\textbf{Student.} Millis and Coppersmith say that the Gutzwiller state is a metal for every $g>0$, however strong the repulsion. I suspect that an assumption is doing the work.

\textbf{Lecturer.} Then let us derive the result and locate it. Take a Hubbard ring at zero temperature, of even length $L\ge4$, with $L/2$ electrons of each spin:
\begin{equation}
H(\phi)=-t\sum_{j,\sigma}\left(e^{i\phi}c^\dagger_{j+1,\sigma}c_{j\sigma}+\mathrm{h.c.}\right)+UD,\qquad D=\sum_j d_j ,
\label{eq:H}
\end{equation}
where $t>0$, $U\ge0$ and $d_j=n_{j\uparrow}n_{j\downarrow}$. The boundary condition is periodic for odd $L/2$ and antiperiodic for even $L/2$, so the Fermi sea is a closed shell. With $\hbar$, the charge and the lattice spacing set to one, $L\phi$ is the flux added to this reference. From the variational energy $E(\phi)$ we define the stiffness $S=L^{-1}E''(0)$, and Kohn's formula assigns it the Drude weight $\pi S$. Metallic means that $S$ stays above a positive bound as $L\to\infty$.

Label the occupation configurations by $x$, with the operators ordered by spin and then by site. An electron crossing the boundary passes $L/2-1$ others, and the resulting sign cancels that of the boundary condition. Every rightward hop $x\to y$ therefore has the matrix element $-te^{i\phi}$. The Fermi-sea amplitudes $s_x$ are products of two Vandermonde determinants, and the Gutzwiller amplitudes $a_x$ follow from them:
\begin{equation}
s_x\propto\prod_\sigma\prod_{m<n}\sin\frac{\pi(j_{n\sigma}-j_{m\sigma})}{L}>0,\qquad
a_x=\frac{s_x\,g^{D_x}}{\sqrt Z}.
\end{equation}
Here $j_{n\sigma}$ are the occupied sites in increasing order, $D_x$ counts the doubly occupied sites, $0<g\le1$ and $Z=\sum_x s_x^2g^{2D_x}$.

\textbf{Student.} I see no flux in that state.

\textbf{Lecturer.} The gauge transformation $\exp(-i\phi\sum_{j\sigma}j\,n_{j\sigma})$, which collects the flux on one bond, is diagonal in $x$ and commutes with $g^D$. So we may apply $g^D$ in the uniform gauge of Eq.~\eqref{eq:H}. There the plane waves do not depend on $\phi$, and the same ones stay occupied for $|\phi|<\pi/L$. Using $a_x$ at every flux gives
\begin{equation}
E=U\langle D\rangle-L\cos\phi\sum_{x\to y}w_{xy},\qquad w_{xy}=\frac{2t}{L}\,a_xa_y>0,
\label{eq:E0}
\end{equation}
with the sum over rightward hops. If $T$ is the hopping term at zero flux, the stiffness is
\begin{equation}
S_0=\sum_{x\to y}w_{xy}=-\frac{\langle T\rangle}{L}=qS_F,\qquad S_F=\frac{4t}{L\sin(\pi/L)} .
\end{equation}
Here $S_F$ is the Fermi-sea value, and $q$ is the factor by which the correlations reduce the kinetic energy.

\textbf{Student.} A sum of positive terms can still tend to zero as $L$ grows.

\textbf{Lecturer.} A hop changes $D$ by at most one, so
\begin{equation}
g^{D_x+D_y}\ge\frac{g}{1+g^2}\left(g^{2D_x}+g^{2D_y}\right),
\label{eq:ineq}
\end{equation}
with equality when $D$ changes. The Fermi sea is an eigenstate of $T$, which means $t\sum_y s_y=LS_Fs_x$, where $y$ runs over the configurations one hop to either side of $x$. Multiply Eq.~\eqref{eq:ineq} by $2ts_xs_y/(LZ)$ and sum over rightward hops:
\begin{equation}
S_0\ge\frac{2g}{1+g^2}\,S_F>\frac{8t}{\pi}\,\frac{g}{1+g^2}.
\label{eq:bound}
\end{equation}
The last bound is independent of $L$. The state is metallic for every $g>0$.

\textbf{Student.} But the $f$-sum rule fixes the integral of $\mathrm{Re}\,\sigma(\omega)$ over all frequencies at $-\pi\langle T\rangle/L$. Your Drude term takes all of it and leaves nothing for absorption at finite frequency. Shouldn't $g$ adjust to the flux?

\textbf{Lecturer.} Equation~\eqref{eq:E0} is even in $\phi$ for each $g$. A nondegenerate minimum in $g$ thus moves at order $\phi^2$, which changes the energy at order $\phi^4$ and leaves $S_0$ alone.

The assumption you want is that the trial state has no parameter that responds at first order in $\phi$. It entered Eq.~\eqref{eq:E0}, where I used the same real amplitudes at every flux. That keeps the diamagnetic term $-\langle T\rangle/L$ and discards the paramagnetic term, which comes from the first-order change of the state. Commuting with the gauge transformation does not show that the phases are optimal.

\textbf{Student.} Then let the phases vary.

\textbf{Lecturer.} Add one parameter, replacing $a_x$ by $a_xe^{i\lambda K_x}$, where $K_x$ is the eigenvalue of
\begin{equation}
K=\sum_j\left(h_jd_{j+1}-d_jh_{j+1}\right),\qquad h_j=(1-n_{j\uparrow})(1-n_{j\downarrow}).
\end{equation}
This operator counts neighbouring pairs of an empty and a doubly occupied site, with a sign for their orientation. The phases leave $\langle D\rangle$ unchanged. With $\Delta=K_y-K_x$ for each hop,
\begin{equation}
E=U\langle D\rangle-L\sum_{x\to y}w_{xy}\cos(\phi-\lambda\Delta).
\end{equation}
At zero flux $\lambda=0$ is optimal, so the state there is the same as before. The energy is even under reversal of $\phi$ and $\lambda$ together, so the shift of $g$ again drops out. Put $\lambda=r\phi$ and expand to second order:
\begin{equation}
S(r)=\sum_{x\to y}w_{xy}(1-r\Delta)^2=S_0-2rA+r^2B,
\label{eq:Sr}
\end{equation}
where $A=\sum w_{xy}\Delta$ and $B=\sum w_{xy}\Delta^2$. The minimum lies at $r=A/B$ and equals
\begin{equation}
S_1=S_0-\frac{A^2}{B}.
\label{eq:S1}
\end{equation}
That is the first correction. Since $\langle T\rangle$ at zero flux is unchanged, the sum rule now leaves the weight $\pi A^2/B$ outside the Drude term.

\textbf{Student.} You have not changed a single probability. Why should the correction be large?

\textbf{Lecturer.} At $g=1$ it vanishes, because the Fermi sea already minimises the hopping energy at small flux. But take $g\to0$ at fixed $L$, where $w_{xy}$ scales as $g^{D_x+D_y}$. At half filling a configuration with $D_x=0$ has one electron on every site, so any hop from it creates a neighbouring pair. The terms of order $g$ are the hops that create or remove such a single pair. A rightward hop that creates it takes $K$ from $0$ to $1$, and one that removes it takes $K$ from $-1$ to $0$. Both have $\Delta=1$, and both make Eq.~\eqref{eq:ineq} an equality. Hence $S_0$, $A$ and $B$ each equal $2gS_F+O(g^2)$, and
\begin{equation}
S_1=O(g^2).
\end{equation}
The correction cancels the whole leading term.

\textbf{Student.} Then a better $K$ might cancel the rest and give zero stiffness.

\textbf{Lecturer.} Not on a finite ring with $g>0$. All the weights in Eq.~\eqref{eq:Sr} are positive, so $S=0$ would need $r\Delta=1$ on every rightward hop. Each configuration allows such a hop, and there are finitely many configurations, so some sequence of rightward hops returns to its start. Around that loop the $\Delta$ add up to zero, which contradicts $r\Delta=1$. This holds for any real $K$ that is diagonal in $x$.

\textbf{Student.} Show me the size at a finite coupling.

\textbf{Lecturer.} Take $L=4$, with occupied momenta $\pm\pi/4$. The amplitude for one spin species can be taken as $1$ for adjacent electrons and $\sqrt2$ for opposite ones. Summing over the configurations with $D_x=0,1,2$ gives
\begin{equation}
Z=4P,\qquad P=3+10g^2+3g^4,\qquad \langle D\rangle=\frac{10g^2+6g^4}{P}.
\end{equation}
Consider the hop that takes the up electrons from sites $1,2$ to sites $1,3$. The six placements of the down electrons give:
\begin{center}
\begin{tabular}{c|cccccc}
down sites & $1,2$ & $2,3$ & $3,4$ & $1,4$ & $1,3$ & $2,4$\\ \hline
$Za_xa_y/\sqrt2$ & $g^3$ & $g^2$ & $g$ & $g^2$ & $2g^3$ & $2g$\\
$\Delta$ & $+1$ & $-1$ & $+1$ & $-1$ & $-1$ & $+1$
\end{tabular}
\end{center}
Translations, spin exchange, and reflection combined with reversal of the hop generate all sixteen rightward hops of one spin species or the other, and they preserve the weights and $\Delta$. Since $\Delta^2=1$ throughout, $B=S_0$, and
\begin{equation}
S_0=\frac{2\sqrt2\,t\,g\,(3+2g+3g^2)}{P},\qquad
r=\frac{(1-g)(3+g)}{3+2g+3g^2},\qquad
S_1=S_0\,(1-r^2).
\end{equation}
Minimising the zero-flux energy $U\langle D\rangle-4S_0$ fixes $g$ through
\begin{equation}
\frac Ut=\frac{2\sqrt2\,(1-g^2)(1+g)^2(3-2g+3g^2)}{g\,(5+6g^2+5g^4)} .
\end{equation}
The fraction of the Drude weight removed is $r^2$:
\begin{center}
\begin{tabular}{ccccc}
$U/t$ & $g$ & $S_0/t$ & $S_1/t$ & $r^2$ (\%)\\ \hline
2 & 0.700 & 1.35 & 1.30 & 3.57\\
4 & 0.487 & 1.16 & 0.995 & 14.6\\
8 & 0.259 & 0.738 & 0.427 & 42.2\\
16 & 0.120 & 0.356 & 0.107 & 69.8
\end{tabular}
\end{center}
At weak coupling $r\simeq U/(8\sqrt2\,t)$, so the correction is of second order in $U$. It removes half the weight at $U/t=9.48$. At strong coupling $g\simeq6\sqrt2\,t/(5U)$, and the surviving fraction is
\begin{equation}
\frac{S_1}{S_0}\simeq\frac{8g}{3}\simeq\frac{16\sqrt2\,t}{5U}.
\end{equation}

The repulsion $U/t$ varies along the horizontal axis of the figure, which shows $S_0$ and $S_1$ for $L=4$, with $g$ minimising the zero-flux energy at each coupling. Both start from the Fermi-sea value $S_F=1.41\,t$, and the gap between them, multiplied by $\pi$, is the weight that the phase parameter takes out of the Drude term. Beyond $U/t=9.48$ less than half survives, and at strong coupling $S_1$ falls as $1/U^2$ while $S_0$ falls only as $1/U$.

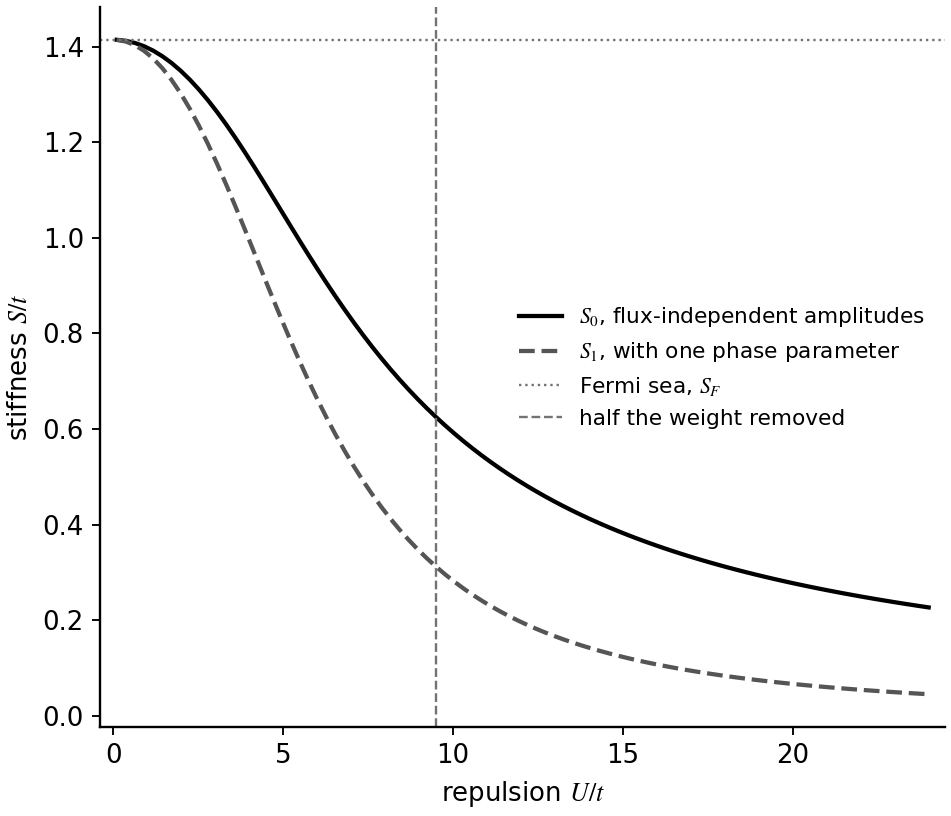

\textbf{Student.} So what is left of the result?

\textbf{Lecturer.} With flux-independent amplitudes, Eq.~\eqref{eq:bound} makes the state metallic for every $g>0$. With adjustable phases, the variational stiffness remains positive on every finite ring. The value $qS_F$, with all the weight at zero frequency, depends on the assumption: by Eq.~\eqref{eq:S1}, one phase parameter removes a fraction of it that tends to one as $g\to0$ at fixed $L$.